\section{Orientation-dependent melting shift and film texture}

A 100-textured silicon film of thickness $h$ lies between two layers of the same oxide. Most of its grains are 100 grains, with $\{100\}$ planes parallel to the oxide interfaces. The others are 111 grains, with $\{111\}$ planes parallel to them. The film is melted partially, again and again. Two quantities are sought: the difference between the melting temperatures of the two kinds of grain, and the distance by which one kind expands at the expense of the other in each cycle.

\subsection{Model and conventions}

Every grain is columnar and reaches from the lower oxide to the upper one. The energy per area of one interface with the oxide is $\gamma_{100}$ or $\gamma_{111}$ for the solid and $\gamma_\ell$ for the liquid. The total over both interfaces is written
\begin{equation}
s_i=2\gamma_i,\qquad s_\ell=2\gamma_\ell,\qquad i=100,\,111 .
\label{eq:totals}
\end{equation}
The bulk melting temperature is $T_m$, and $L>0$ is the latent heat of melting per mass. Solid and liquid have the same density $\rho$. The latent heat, the entropy of melting and the interface energies do not depend on temperature, and strain energy is left out of the model.

The material parameters are assumed, so the numerical results belong to the model and are not measured properties of silicon. The assumed bulk values are $T_m=$ 1700~K, $\rho=$ 2.3~g\,cm$^{-3}$ and $L=$ 1800~J\,g$^{-1}$. The assumed interface energies are $\gamma_{100}=$ 0.40, $\gamma_{111}=$ 0.43 and $\gamma_\ell=$ 0.35~J\,m$^{-2}$. The film thickness is $h=$ 50~nm.

A front between solid and liquid moves at the speed
\begin{equation}
v_i=k\,(T_i-T),
\label{eq:kinetics}
\end{equation}
where $T_i$ is the melting temperature of grain $i$ in the film and $T$ is the film temperature, shared by neighbouring grains. A positive $v_i$ means that the solid grows. The coefficient $k$ is assumed to be 0.1~m\,s$^{-1}$\,K$^{-1}$ for both orientations. In each cycle, liquid is present for a time $\tau=$ 100~ns. The planning task is to move a boundary between a 100 grain and a 111 grain by $d=$ 100~nm into the 111 grain.

\subsection{A wrong attempt}

\textbf{The attempt in this subsection is wrong, and so are its melting window, its process temperature and its cycle count.}

\begin{quote}
When a 111 grain melts, its two interfaces with the oxide disappear and release the energy $s_{111}$ per area. This energy pays for part of the bulk free energy of melting, so that at the melting temperature
\begin{equation}
\rho L h\left(1-\frac{T_{111}}{T_m}\right)=s_{111}
\qquad\text{(wrong)} .
\label{eq:wrongbalance}
\end{equation}
The 100 texture is the preferred one, so its melting temperature serves as the reference, $T_{100}=T_m$. The window in which 100 grains survive while 111 grains melt is therefore
\begin{equation}
W=T_{100}-T_{111}=\frac{T_m\,s_{111}}{\rho L h}
\qquad\text{(wrong)} .
\label{eq:wrongwindow}
\end{equation}
With the model's values, $W=$ 7.06~K. The process temperature is placed in the middle of the window, at $T_m-W/2$, which is 3.53~K below $T_m$. In each cycle the boundary moves by $kW\tau/2=$ 35.3~nm, and the planned distance is covered in 3 cycles.
\end{quote}

\subsection{The symptom}

Exchange the two labels. The attempt calls the 100 texture preferred without deriving it, so the same words can be said with 111 as the preferred texture. They then give
\begin{equation}
T_{111}-T_{100}=\frac{T_m\,s_{100}}{\rho L h}
\qquad\text{(wrong)} ,
\label{eq:swapped}
\end{equation}
which is 6.57~K. Each grain would melt at a higher temperature than the other. The two differences have to add up to zero, but their sum is
\begin{equation}
\frac{T_m\,(s_{100}+s_{111})}{\rho L h}>0 .
\label{eq:contradiction}
\end{equation}

A second check exposes the same fault. Let the two orientations have equal interface energies, $s_{111}=s_{100}$. Nothing in the model then distinguishes the grains, and the window has to vanish. Equation~\eqref{eq:wrongwindow} still gives a positive window.

\subsection{The faulty line}

The faulty line for texture selection is equation~\eqref{eq:wrongwindow}. It subtracts the melting temperature of a 111 grain with interfaces from that of a 100 grain without interfaces. The absolute energy $s_{111}$ thereby stands in the place of the difference $s_{111}-s_{100}$.

Equation~\eqref{eq:wrongbalance} contains an absolute energy as well, because it omits the interfaces that the new liquid forms with the oxide. That omission shifts each melting temperature. It would cancel from the window if the same balance were written for both grains, since $s_\ell$ is common to them. Setting $T_{100}=T_m$ prevents this cancellation.

\subsection{The mended derivation}

\paragraph{Step 1: bulk free energies.}
Let $g_s$ and $g_\ell$ be the free energies per volume of bulk solid and bulk liquid. They are equal at $T_m$, and their difference changes with temperature at the rate $-\rho L/T_m$, the negative of the entropy of melting per volume. Integration from $T$ to $T_m$ gives
\begin{equation}
g_\ell-g_s=\int_T^{T_m}\frac{\rho L}{T_m}\,dT'
=\rho L\left(1-\frac{T}{T_m}\right).
\label{eq:bulk}
\end{equation}

\paragraph{Step 2: one grain and its melt.}
Take a strip of film of length $P$ and width $w$. Solid of orientation $i$ occupies the length $x$, and liquid occupies the rest. The free energy of the strip is
\begin{equation}
G(x)=w\left[x\,(h g_s+s_i)+(P-x)(h g_\ell+s_\ell)\right]+G_f .
\label{eq:strip}
\end{equation}
The term $G_f$ belongs to the front between solid and liquid. When the front moves without changing its shape, $G_f$ is constant. Differentiation and equation~\eqref{eq:bulk} give
\begin{equation}
\frac{dG}{dx}=w\left[s_i-s_\ell-\rho L h\left(1-\frac{T}{T_m}\right)\right].
\label{eq:slope}
\end{equation}
The front is in equilibrium where this derivative vanishes:
\begin{equation}
T_i=T_m\left[1-\frac{s_i-s_\ell}{\rho L h}\right].
\label{eq:Ti}
\end{equation}
In the model the 100 grain melts 0.821~K below $T_m$ and the 111 grain 1.31~K below it.

\paragraph{Step 3: the difference between orientations.}
Subtracting equation~\eqref{eq:Ti} for the two grains removes $s_\ell$:
\begin{equation}
\boxed{\;\Delta T=T_{100}-T_{111}=\frac{T_m\,\Delta s}{\rho L h},
\qquad \Delta s=s_{111}-s_{100}\;}
\label{eq:result}
\end{equation}
The grain with the lower total interface energy has the higher melting temperature. Here $\Delta s=$ 0.0600~J\,m$^{-2}$ and $\Delta T=$ 0.493~K.

The result passes both checks. Exchanging the labels reverses the sign of $\Delta T$, and equal interface energies give $\Delta T=0$. Adding the same energy to $s_{100}$ and $s_{111}$ also leaves $\Delta T$ unchanged.

The mended window $\Delta T$ changes sign where $\gamma_{111}=\gamma_{100}$, while the wrong window $W$ is still positive there. Both are plotted against $\gamma_{111}$, with $\gamma_{100}=$ 0.40~J\,m$^{-2}$, $h=$ 50~nm and the bulk values of the model held fixed.

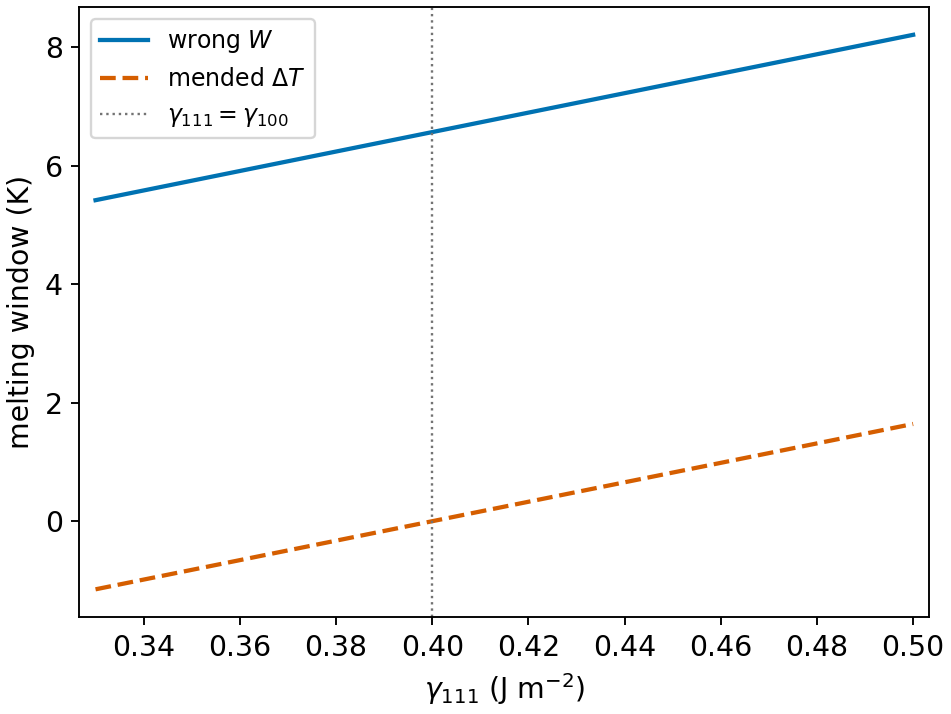

\paragraph{Step 4: the same shift from the curved front.}
The melting temperature can also be found from the shape of the front. Let $\gamma_{s\ell}$ be the energy per area between solid and liquid, isotropic and assumed to be 0.30~J\,m$^{-2}$. Young's law for the angle $\theta$ at the oxide, measured through the solid, reads
\begin{equation}
\cos\theta=\frac{\gamma_\ell-\gamma_i}{\gamma_{s\ell}} .
\label{eq:young}
\end{equation}
The condition $|\gamma_i-\gamma_\ell|<\gamma_{s\ell}$ holds for both orientations, so the angle exists. In the model $\gamma_i>\gamma_\ell$, hence $\theta>90^\circ$ and the solid bulges into the liquid. A circular arc of radius $r$ between parallel walls a distance $h$ apart meets them at an angle with $|\cos\theta|=h/(2r)$. The curvature is therefore
\begin{equation}
\frac1r=\frac{2(\gamma_i-\gamma_\ell)}{\gamma_{s\ell}\,h} .
\label{eq:curvature}
\end{equation}
The Gibbs--Thomson law for a convex solid front that is straight in the film plane gives
\begin{equation}
T_i=T_m\left[1-\frac{\gamma_{s\ell}}{\rho L r}\right]
=T_m\left[1-\frac{2(\gamma_i-\gamma_\ell)}{\rho L h}\right].
\label{eq:GT}
\end{equation}
With equation~\eqref{eq:totals} this is equation~\eqref{eq:Ti}. The energy $\gamma_{s\ell}$ has cancelled.

\subsection{From melting shift to texture}

A difference in melting temperature becomes a change of texture through the motion of the fronts. Consider a 100 grain beside a 111 grain, with a straight boundary between them. Let $a$ and $b$ be the distances from the fixed centre of each grain to its front, and let $q$ be the width of the liquid gap that opens at the boundary. The distance between the centres is fixed, so $a+b+q$ is constant.

At the start and at the end of a cycle the gap is closed. The changes over one cycle therefore satisfy
\begin{equation}
\delta a+\delta b=0 .
\label{eq:sum}
\end{equation}
Both fronts face the same liquid at the same temperature $T(t)$. Equation~\eqref{eq:kinetics} gives
\begin{equation}
\delta a-\delta b=\int_0^\tau k\left[(T_{100}-T)-(T_{111}-T)\right]dt
=k\,\Delta T\,\tau .
\label{eq:diff}
\end{equation}
The temperature history drops out. Adding the two equations gives the distance by which the boundary moves into the 111 grain in one cycle:
\begin{equation}
\delta a=\frac{k\,\Delta T\,\tau}{2}
=\frac{k\,\tau\,T_m\,\Delta s}{2\rho L h} .
\label{eq:step}
\end{equation}
For $\Delta s>0$ every cycle enlarges the 100 grain. Repeated partial melting thus favours the texture with the lower total interface energy, provided that both grains survive each melt and have the same $k$.

A concrete cycle shows how this works. Let the temperature be
\begin{equation}
T(t)=\frac{T_{100}+T_{111}}{2}+\Theta\sin\frac{2\pi t}{\tau},
\qquad 0\le t\le\tau ,
\label{eq:cycle}
\end{equation}
with an assumed amplitude $\Theta=$ 10~K. The gap widens at the rate $-(v_{100}+v_{111})$, so that
\begin{equation}
q(t)=\frac{k\Theta\tau}{\pi}\left(1-\cos\frac{2\pi t}{\tau}\right).
\label{eq:gap}
\end{equation}
The gap opens to 63.7~nm and closes again at $t=\tau$. After closure the boundary stands 2.46~nm further inside the 111 grain, as equation~\eqref{eq:step} requires.

The planned distance is covered after 41 whole cycles. By then the front of the 111 grain has receded by at most the accumulated boundary shift plus half the largest gap, together 133~nm. A 111 grain with an initial $b$ of 200~nm survives all these melts. So does a 100 grain whose initial $a$ exceeds half the largest gap, because its front never recedes by more than this within a cycle and ends each cycle further out than it began.

\subsection{Size of the error}

Dividing equation~\eqref{eq:wrongwindow} by equation~\eqref{eq:result} gives the factor by which the attempt overstates the window:
\begin{equation}
\frac{W}{\Delta T}=\frac{s_{111}}{s_{111}-s_{100}} .
\label{eq:ratio}
\end{equation}
In the model this factor is 14.3. The same factor enters the boundary shift per cycle.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended result\\
\hline
Melting window (K) & 7.06 & 0.493\\
Boundary shift per cycle (nm) & 35.3 & 2.46\\
Whole cycles for the planned distance & 3 & 41\\
\hline
\end{tabular}
\end{center}

If the process stops after the 3 cycles of the wrong plan, with liquid present for $\tau$ in each, the boundary has moved 7.39~nm instead of the planned 100~nm.

The process temperature is wrong too. The attempt's value $T_m-W/2$ lies 2.22~K below $T_{111}$, the lower of the two melting temperatures. If the film is held there, both fronts advance and an existing gap closes. The 111 grain does not melt back. A temperature that makes the 100 front advance while the 111 front recedes has to lie between $T_{111}$ and $T_{100}$. The middle of this mended window is 1.07~K below $T_m$.

A change of thickness does not remove the error. Both windows vary as $1/h$, while their ratio in equation~\eqref{eq:ratio} does not contain $h$:

\begin{center}
\begin{tabular}{ccc}
\hline
$h$ (nm) & Wrong $W$ (K) & Mended $\Delta T$ (K)\\
\hline
25 & 14.1 & 0.986\\
50 & 7.06 & 0.493\\
100 & 3.53 & 0.246\\
\hline
\end{tabular}
\end{center}

\subsection{Practice}

\paragraph{Problem 1.}
The upper oxide is replaced by another dielectric. At this new interface the 111 orientation is assumed to have the lower energy, by 0.05~J\,m$^{-2}$. The lower interface is unchanged. Which texture is favoured?

\paragraph{Solution.}
The energies of both interfaces enter the total. The lower interface contributes $\gamma_{111}-\gamma_{100}=$ 0.0300~J\,m$^{-2}$ to $\Delta s$, and the upper one contributes a negative term of larger magnitude. Hence $\Delta s<0$, and the 111 grains now melt 0.164~K above the 100 grains. Repeated partial melting favours the 111 texture.

\paragraph{Problem 2.}
The film again lies between two layers of the original oxide. At what thickness does the melting window reach 1~K?

\paragraph{Solution.}
Solving equation~\eqref{eq:result} for the thickness gives
\begin{equation}
h=\frac{T_m\,\Delta s}{\rho L\,\Delta T} ,
\label{eq:thickness}
\end{equation}
which is 24.6~nm. Using $s_{111}$ in place of $\Delta s$ would give 353~nm. At that thickness the mended window is 0.0698~K.